Predicting how the repulsion between paraexcitons responds

The question

A bulk crystal with the permittivity of Cu₂O holds n = 10¹⁷ paraexcitons per cm³, all 1s and all at zero total momentum. Their mutual interaction raises the energy needed to add one more exciton by g n. At fixed n, one condition is changed at a time:

(a) the relative permittivity falls,
(b) the ratio of the carrier masses changes at fixed reduced mass,
(c) the hole becomes heavier,
(d) all electron spins are made parallel, and likewise all hole spins.

Does g n rise, fall or stay, and by how much?

Premises

The bands are isotropic and parabolic, with electron mass mₑ, hole mass mₕ and reduced mass m = mₑmₕ/(mₑ + mₕ). Carriers interact by the Coulomb law with one relative permittivity ε. Short-range electron–hole exchange is left out. Electron and hole each have a two-valued spin, and the paraexciton is their singlet, (↑⇓ − ↓⇑)/√2. The state is a condensate of identical pairs, treated in mean field, and its energy is kept up to order n².

The 1s exciton then has the radius a₀ = 4πε₀εħ²/(m e²) and the binding energy E₀ = ħ²/(2m a₀²).

Step 1. Find the sign for parallel spins

Start with one spin species of electrons and one of holes. Let vₖ² be the occupation of wave vector k and uₖ² = 1 − vₖ². Sums over k are per unit volume, ∫d³k/(2π)³, and V(q) = e²/(ε₀εq²). Measured from the band gap, the energy density is

w = Σₖ (ħ²k²/2m) vₖ² − Σₖ Σₖ′ V(k−k′) [vₖ²vₖ′² + uₖvₖuₖ′vₖ′].

The first product is the exchange energy of electrons plus that of holes. The second is the electron–hole attraction. The direct terms cancel, because electrons and holes have equal and uniform densities.

Pause: the first product lowers the energy. Must the excitons therefore attract each other?

They do not. Put vₖ = √n φₖ, where φₖ is the normalised 1s function. The factors uₖ = √(1 − nφₖ²) weaken the attraction, since occupied states are blocked. Collecting both effects gives w = −E₀n + ½ g∥ n², with

g∥ = Σₖ Σₖ′ V(k−k′) φₖ φₖ′ (φₖ − φₖ′)².

Every factor is positive or zero, so g∥ > 0: blocking outweighs the exchange energy. A change of φₖ proportional to n would alter w at order n³, because φₖ already minimises the leading term.

Step 2. Find the size for parallel spins

Expanding the square gives g∥ = 2(A − B), where A contains φₖ³φₖ′ and B contains φₖ²φₖ′².

For A, use φₖ = 8√π a₀^(3/2)/(1 + k²a₀²)² and the Schrödinger equation Σₖ′ V(k−k′)φₖ′ = E₀(1 + k²a₀²)φₖ. Then

A = E₀ Σₖ (1 + k²a₀²) φₖ⁴ = 21π E₀a₀³.

For B, go to real space. The Fourier transform of φₖ² is the overlap of two displaced 1s functions, S(ρ) = e^(−ρ)(1 + ρ + ρ²/3) with ρ = r/a₀. The Coulomb energy is 2E₀/ρ, so

B = 8π E₀a₀³ ∫₀^∞ ρ S(ρ)² dρ = (50π/3) E₀a₀³.

Hence g∥ = (26π/3) E₀a₀³.

Step 3. Go over to paraexcitons

Pause: in the singlet, half of the electrons have spin ↑ and half have spin ↓. What does this do to g?

The condensate splits into two channels, ↑⇓ and ↓⇑, each of density n/2. Blocking and exchange act within a channel, and the direct terms still cancel. The quadratic energy is therefore 2 · ½ g∥ (n/2)² = ½ (g∥/2) n². For paraexcitons

g = (13π/3) E₀a₀³.

Inserting E₀ and a₀ shows what can change it:

g = (26π²/3) ε₀ε ħ⁴/(m²e²).

The energy for adding an exciton is dw/dn = −E₀ + g n.

Step 4. The reference case

Take ε = 7.5, the static value for Cu₂O listed by Kavoulakis (1997). The masses are assumed model parameters: 1.0 free-electron masses for the electron and 0.6 for the hole. The energies below therefore belong to this model.

The reduced mass is 0.375 free-electron masses, a₀ = 1.06 nm and E₀ = 90.7 meV. This gives g = 1.46 eV nm³ and

g n = 0.146 meV.

The largest occupation of any state, 32πn a₀³ at k = 0, is 0.012, which is well below one, as the expansion in n requires.

Step 5. Predict, then calculate

Change (a): lower permittivity. Replace the static value by the high-frequency value 7.11, listed for Cu₂O by He (2017).

Pause: the Coulomb force becomes stronger. Does the repulsion grow?

Reason first. The binding energy grows as 1/ε², but the volume a₀³ shrinks as ε³. The volume wins, and g is proportional to ε. The repulsion must fall by the same fraction as ε.

Calculation: E₀ rises to 101 meV, yet g n falls to 0.139 meV, a decrease of 5.20 %.

Change (b): another mass ratio. Restore ε = 7.5 and give both carriers an assumed mass of 0.75 free-electron masses.

Pause: the electron is now lighter and the hole heavier. Which one decides?

Neither does by itself. In w the two kinetic energies enter as ħ²k²/2mₑ + ħ²k²/2mₕ = ħ²k²/2m. The reduced mass is the same as before, so g must stay.

Calculation: g n = 0.146 meV, as in the reference case.

Change (c): a heavier hole. Return to the reference masses, then raise the hole mass to an assumed 1.0 free-electron masses.

Pause: the exciton is now bound more tightly. Choose the sign, then the power of m.

E₀ is proportional to m and a₀³ to 1/m³, so g varies as 1/m². The reduced mass rises to 0.500 free-electron masses, and the repulsion must fall by the square of the ratio.

Calculation: g n = 0.0823 meV, a decrease of 43.8 %.

Change (d): parallel spins. Keep the reference masses and permittivity, but put all electrons into one spin state and all holes into one spin state. The excitons are then no longer paraexcitons.

Pause: E₀ and a₀ do not change. Can the interaction change?

It can. Each carrier now meets twice as many carriers of its own kind with the same spin, so blocking and exchange both double. The factor is 2.

Calculation: g n = 0.293 meV.

Step 6. Two changes that compete

Combine (c) and (d): the heavier hole together with parallel spins.

Pause: one change lowers the repulsion and the other raises it. The signs alone cannot decide, so multiply the factors.

The mass contributes 0.562 and the spins contribute 2. The product is 1.12, which exceeds one, so the repulsion rises.

Calculation: g n = 0.165 meV, an increase of 12.5 % over the reference case.

How heavy can the hole become before parallel spins no longer raise the repulsion above the reference case? The plot shows g n against the hole mass for both spin arrangements, with n = 10¹⁷ cm⁻³, ε = 7.5 and an electron mass of 1.0 free-electron masses held fixed. Both curves fall as the hole becomes heavier, and the one for parallel spins crosses the reference value at a hole mass of 1.13 free-electron masses, beyond which the mass outweighs the spins.

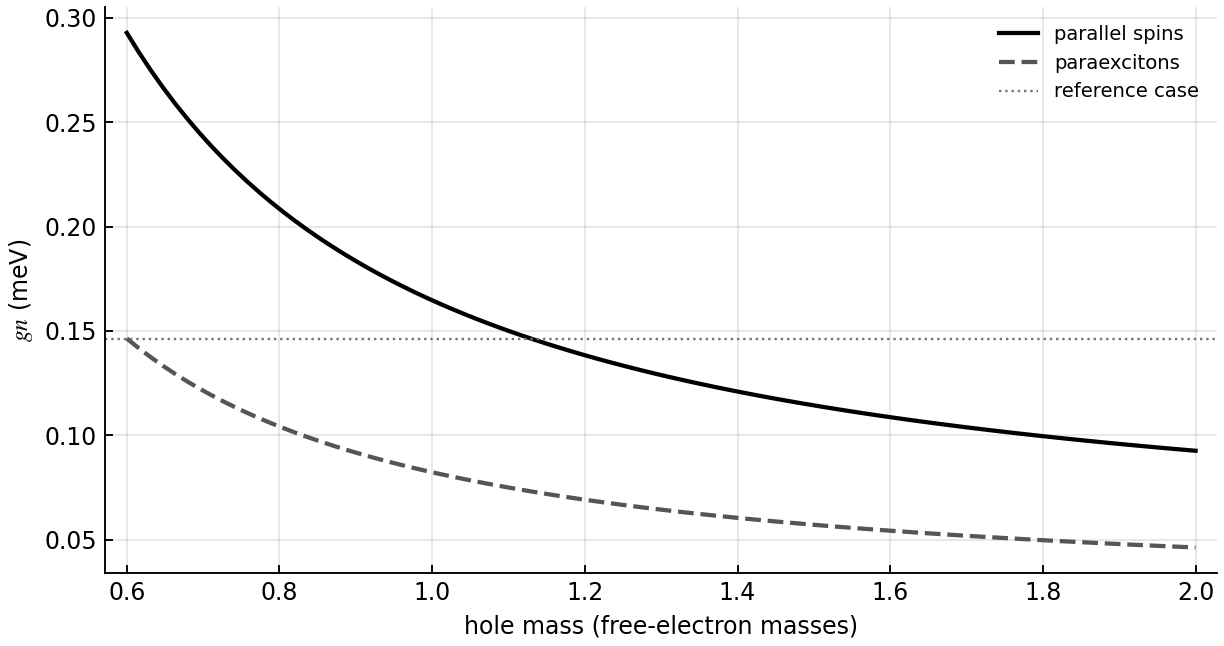

Summary of the responses at fixed density

Lower ε: g falls in proportion to ε.
New mass ratio at fixed m: g stays.
Larger m: g falls as 1/m².
Paraexcitons replaced by excitons of parallel spins: g doubles.

A last check for yourself: ε and m are both raised by the factor 1.2. What happens to g? The factor is 1.2/1.2² = 1/1.2, so g falls to 83.3 % of its reference value. The radius a₀ stays fixed in this change, and g follows E₀.